# Shoulder erosion of a self-aligned contact cap

**Student:** A self-aligned contact etch attacks the cap over the gate, corner included. Suppose a silicon carbide cap etches downward at nearly the same speed whatever its slope. Why can't I subtract speed times time from its thickness and be done?

**Lecturer:** Because a small dependence on slope can cut a facet into the corner, and that facet can travel as far as the gate. Take the cross-section of a long, straight cap. Let $X$ run inward from its vertical side and $z$ upward. At $t=0$ the cap fills $X>0$, $z<0$, with its opposite side infinitely far away. The gate lies inside, with its top at $z=-H$ and its edge at $X=s$, so the strip $0<X<s$ is cap material too. Thicknesses are measured vertically, and we follow the etch until the gate is first exposed.

The surface is $z=h(X,t)$ and its slope is $q=\partial h/\partial X$. The first premise is that it sinks at a continuous, positive vertical speed $V$ set by the local slope alone, with no shadowing, redeposition or reflected particles:

$$\frac{\partial h}{\partial t}=-V\!\left(\frac{\partial h}{\partial X}\right).\tag{1}$$

Every plane that starts through the original corner,

$$P_q(X,t)=qX-V(q)\,t,\tag{2}$$

solves (1), and for $q>0$ it moves sideways at the speed $V(q)/q$. The second premise is that $V(q)/q\to0$ as $q\to\infty$, which keeps the vertical side fixed. We treat that side as a plane of large slope $Q$, so that $h(X,0)=\min(0,QX)$, and let $Q\to\infty$.

## What happens at an edge

**Student:** Then I have a solution already. The side stays put, the top sinks as $h=-V(0)t$, and the corner stays square.

**Lecturer:** That satisfies (1) away from the corner, but at the corner the slope is undefined and (1) says nothing. We need a third premise, ordering: a surface that starts on or below another stays on or below it. We take the solution of (1) that respects this ordering against every smooth surface touching it, which is called the viscosity solution.

Each plane with $q\ge0$ starts on or above the cap, so ordering demands $h\le P_q$ from then on. If some slope has $V(q)>V(0)$, your square corner sticks out through that plane wherever $X<[V(q)-V(0)]\,t/q$. It is therefore excluded.

**Student:** Does ordering forbid sharp edges altogether?

**Lecturer:** No. Two planes (2) with slopes $a<b$ meet at $X=ut$, where

$$u=\frac{V(b)-V(a)}{b-a}.\tag{3}$$

At that edge, a plane of intermediate slope $q$ lies higher than the edge by

$$P_q-P_a=t\,\big[V(a)+(q-a)\,u-V(q)\big].\tag{4}$$

The first two terms in the bracket form the chord of the graph of $V$ from $a$ to $b$. A convex edge is thus allowed if $V$ lies on or below that chord throughout the interval. If $V$ rises above the chord, an intermediate plane cuts the edge off. Call this the chord rule.

## The smallest model

**Student:** Show me a case I can solve by hand.

**Lecturer:** Represent the silicon carbide cap by an assumed speed law,

$$V(q)=V_0\,[1+\varepsilon f(q)],\qquad f(0)=0,\quad 0\le f\le1,\tag{5}$$

where a small positive $\varepsilon$ expresses the near independence of slope. All that follows belongs to this model and is no measurement of the material. Separate the flat-top loss from the extra loss by writing

$$h=-V_0t-L\,g(\xi),\qquad L=\varepsilon V_0t,\qquad \xi=X/L.\tag{6}$$

The plane (2) then has $g=f(q)-q\xi$, and an edge (3) sits at a fixed $\xi$ equal to the slope of the chord of $f$.

Start with two slopes, $0$ and $1$, by taking $f=\min(q,1)$. The edge between the top and the facet $q=1$ sits at $\xi=1$. The edge between that facet and the side sits at $\xi=0$, because $f$ is constant beyond $q=1$. Both obey the chord rule, since $f$ coincides with each chord. So

$$g_2(\xi)=\max(0,\;1-\xi),\tag{7}$$

a chamfer of width $L$ and depth $L$.

**Student:** So the fastest facet wins. That hardly needs a theory.

**Lecturer:** One more slope shows that speed is not the whole criterion. Let $f$ run in straight segments through the nodes $(0,0)$, $(a,f_a)$ and $(1,1)$, with $a$ and $f_a$ between $0$ and $1$, and let it stay at $1$ beyond. If the middle facet appears, (3) puts its two edges at

$$\xi_1=\frac{1-f_a}{1-a},\qquad \xi_2=\frac{f_a}{a},\qquad \xi_2-\xi_1=\frac{f_a-a}{a(1-a)}.\tag{8}$$

For $f_a\le a$ there is no room for it. The edge from slope $0$ to slope $1$ then obeys the chord rule and (7) stands, although the middle slope etches faster than the top. For $f_a>a$ the middle facet has a positive width, and each edge joins neighbouring nodes, so the chord rule holds again.

Assume $a=1/\sqrt3$ and $f_a=3/4$. The two facets are then inclined by $\pi/6$ and $\pi/4$, the edges sit at $\xi_1=(3+\sqrt3)/8$ and $\xi_2=3\sqrt3/4$, and

$$g_3(\xi)=\begin{cases}1-\xi, & 0\le\xi\le\xi_1,\\ 3/4-\xi/\sqrt3, & \xi_1\le\xi\le\xi_2,\\ 0, & \xi\ge\xi_2.\end{cases}\tag{9}$$

Numerically $\xi_1$ is 0.592 and $\xi_2$ is 1.30. The fastest facet holds the outer part of the shoulder, while the slower, shallower one leads the erosion inward, past the end of the chamfer (7).

**Student:** You tracked three planes. What about the infinitely many others?

**Lecturer:** On each interval, (9) picks the largest of its three expressions. At fixed $\xi\ge0$ the quantity $f(q)-q\xi$ is linear in $q$ between nodes and does not increase beyond $q=1$, so its maximum over all slopes is reached at a node. Hence

$$g_3(\xi)=\max_{q\ge0}\,[f(q)-q\xi].$$

The profile we built edge by edge is the lower envelope of all the planes (2).

## The general statement

**Lecturer:** The same holds for any $V$ that meets our premises. For $X>0$,

$$\boxed{\,h(X,t)=\min_{q\ge0}\,[\,qX-V(q)\,t\,]\,}\tag{10}$$

**Student:** Ordering puts the cap on or below that minimum. Why can't it be strictly below?

**Lecturer:** Keep $Q$ finite and take the minimum over $0\le q\le Q$. At $t=0$ it equals $\min(0,QX)$, the initial profile. As a minimum of planes it is concave, so all its edges are convex. Where it is smooth it touches the minimising plane and shares both of its derivatives, so it satisfies (1). At an edge the two adjoining slopes both minimise and every other plane lies on or above them, which by (4) is the chord rule.

These properties make it a viscosity solution. By the uniqueness theorem of Crandall and Lions, for continuous $V$ and an initial profile of bounded slope, it is the solution; this is Hopf's formula for concave initial data. Finally, $V(q)/q\to0$ gives $P_q\to+\infty$ for steep planes at fixed $X>0$ and $t$. The minimum therefore stops changing once $Q$ is large enough, and (10) follows.

**Student:** Then what is left of my rule that the fastest facet wins?

**Lecturer:** It holds at the side, where (10) tends to $-t\,\sup V$ as $X\to0$. Farther in, a plane is handicapped by the height $qX$. The flat top survives at $X$ if $qX\ge[V(q)-V(0)]\,t$ for every $q$, that is, for $X\ge ct$ with

$$c=\sup_{q>0}\frac{V(q)-V(0)}{q}.\tag{11}$$

The largest speed sets the depth at the side, and the largest gain in speed per unit slope sets the advance of the erosion front. For $X<ct$ the minimising plane lies below the top, so it is faster than the top. If no slope is faster than the top, then $c=0$ and your square corner is the solution.

## Three slopes against a smooth law

**Student:** I still distrust a speed law made of straight segments. Perhaps its kinks are what produces the facets.

**Lecturer:** Then assume a smooth law through the same three nodes, with $q=\tan\theta$:

$$f(q)=\frac{4q^2}{(1+q^2)^2}=\sin^2 2\theta.\tag{12}$$

Its maximum is $1$, at $q=1$, so $g(0)=1$ as in (9). The ratio $f/q$ has the derivative $4(1-3q^2)/(1+q^2)^3$ and peaks at $q=1/\sqrt3$ with the value $3\sqrt3/4$. By (11) the front moves at $c=\xi_2\,\varepsilon V_0$, again as in (9).

Behind the front the best slope satisfies $\xi=f'(q)$, and $g=f-qf'$. This gives the profile in parametric form:

$$\xi=\frac{8q(1-q^2)}{(1+q^2)^3},\qquad g=\frac{4q^2(3q^2-1)}{(1+q^2)^3}.\tag{13}$$

The conditions $\xi>0$ and $g>0$ confine the slope to $1/\sqrt3<q<1$. There $f''=8(1-8q^2+3q^4)/(1+q^2)^4$ is negative, so each $\xi$ has one such slope. The two facets have become an arc, but the arc still meets the flat top in a sharp edge. Slopes between $0$ and $1/\sqrt3$ do not appear, although this $f$ has no kink.

**Student:** How far off is the three-slope profile in between?

**Lecturer:** Its planes are among those of the smooth law, so $g\ge g_3$. As a maximum of linear functions, $g$ is convex, and so is $g-g_3$ on each straight piece of (9). A convex function on an interval is largest at an end. The difference vanishes at $\xi=0$ and at $\xi_2$, so it peaks at $\xi_1$. Solving (13) there gives the slope 0.779 and a difference of 0.0709. The three-slope model thus overestimates the remaining cap by at most 0.0709 times $L$.

To see this comparison of $g_3$ with $g$, draw the shoulder as its height $-g$ relative to the sinking flat top against $\xi$; in units of $L$ the profiles do not change with time. The two facets of (9) touch the arc of the smooth law at the side and at the front, $\xi_2=1.30$, where both profiles meet the top in a sharp edge, and they lie farthest above it at $\xi_1=0.592$. The chamfer (7) has the same depth at the side but ends at $\xi=1$, so it misses the erosion farther in.

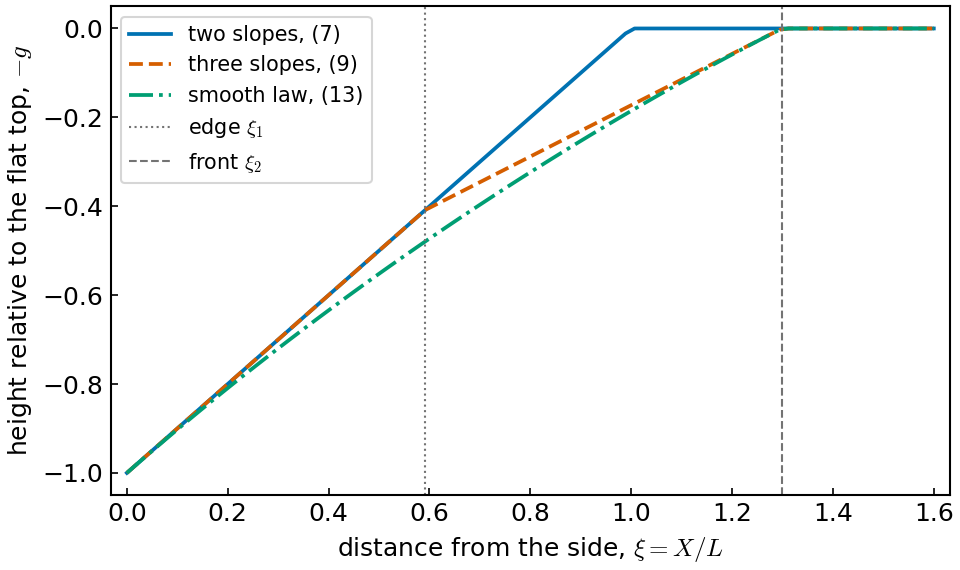

## The cap left above the gate

**Student:** And how much of this reaches the gate?

**Lecturer:** No plane in (10) falls with increasing $X$, so the cover is thinnest at the gate edge. Its thickness there is

$$T(t)=H+h(s,t)=H-V_0t-L\,g(s/L).\tag{14}$$

Suppose we require $T\ge T_{\min}$. By (10) that means $H+qs-V(q)t\ge T_{\min}$ for every slope, so the longest allowed etch is

$$t_*=\min_{q\ge0}\frac{H-T_{\min}+qs}{V(q)}.\tag{15}$$

For the segmented laws it suffices to compare the nodes.

Assume a flat-top speed $V_0$ of 0.2 nm/s, $\varepsilon$ equal to 0.15, a cap thickness $H$ of 40 nm and a distance $s$ of 4 nm. Etch for 150 s, and take $T_{\min}$ as 5 nm. The top loses 30 nm, the length $L$ is 4.50 nm, and the front of (9) and (13) has advanced 5.85 nm, past the gate edge. That edge sits at $s/L$ equal to 0.889, between $\xi_1$ and $\xi_2$.

| Speed law | Slope at the gate edge | Extra loss $Lg$ (nm) | Cap left $T$ (nm) | Longest etch $t_*$ (s) |
|---|---|---|---|---|
| Constant speed $V_0$ | 0 | 0 | 10.00 | 175.0 |
| Two slopes, (7) | 1 | 0.50 | 9.50 | 169.6 |
| Three slopes, (9) | 0.577 | 1.07 | 8.93 | 167.7 |
| Smooth law, (13) | 0.693 | 1.17 | 8.83 | 166.9 |

The three-slope model leaves 0.11 nm more than the smooth law, within the bound of 0.32 nm derived above. Keeping the fastest facet and the top alone, as in (7), misses more than half of the extra loss. In the three-slope model the fastest facet would need the time $s/(\xi_1\varepsilon V_0)$, or 225 s, to reach the gate edge. Equation (15) with $T_{\min}=0$ shows that the gate is exposed before then, at 190 s.

**Student:** Still, the extra loss under the smooth law is just 3.9 percent of the flat-top loss. Doesn't a small $\varepsilon$ rescue my subtraction?

**Lecturer:** It bounds your error, since $0\le g\le1$ keeps the extra loss at or below $\varepsilon V_0t$. But the margin is what remains of the cap, and the same loss is 12 percent of the thickness your subtraction predicts. Also, $\varepsilon$ enters the shoulder in (6) through $L$ alone, so reducing it shrinks the shoulder without flattening its slopes.

Your subtraction is right as long as the front has not passed the gate edge, $s\ge ct$. To use the whole flat-top etch time $(H-T_{\min})/V_0$ under the three-slope or the smooth law, you need

$$s\ge\frac{3\sqrt3}{4}\,\varepsilon\,(H-T_{\min}),\tag{16}$$

which is 6.82 nm for our model. With a smaller $s$, an inclined plane that is faster than the top sets the longest allowed etch time, and once $ct>s$ such a plane also sets the cap left above the gate.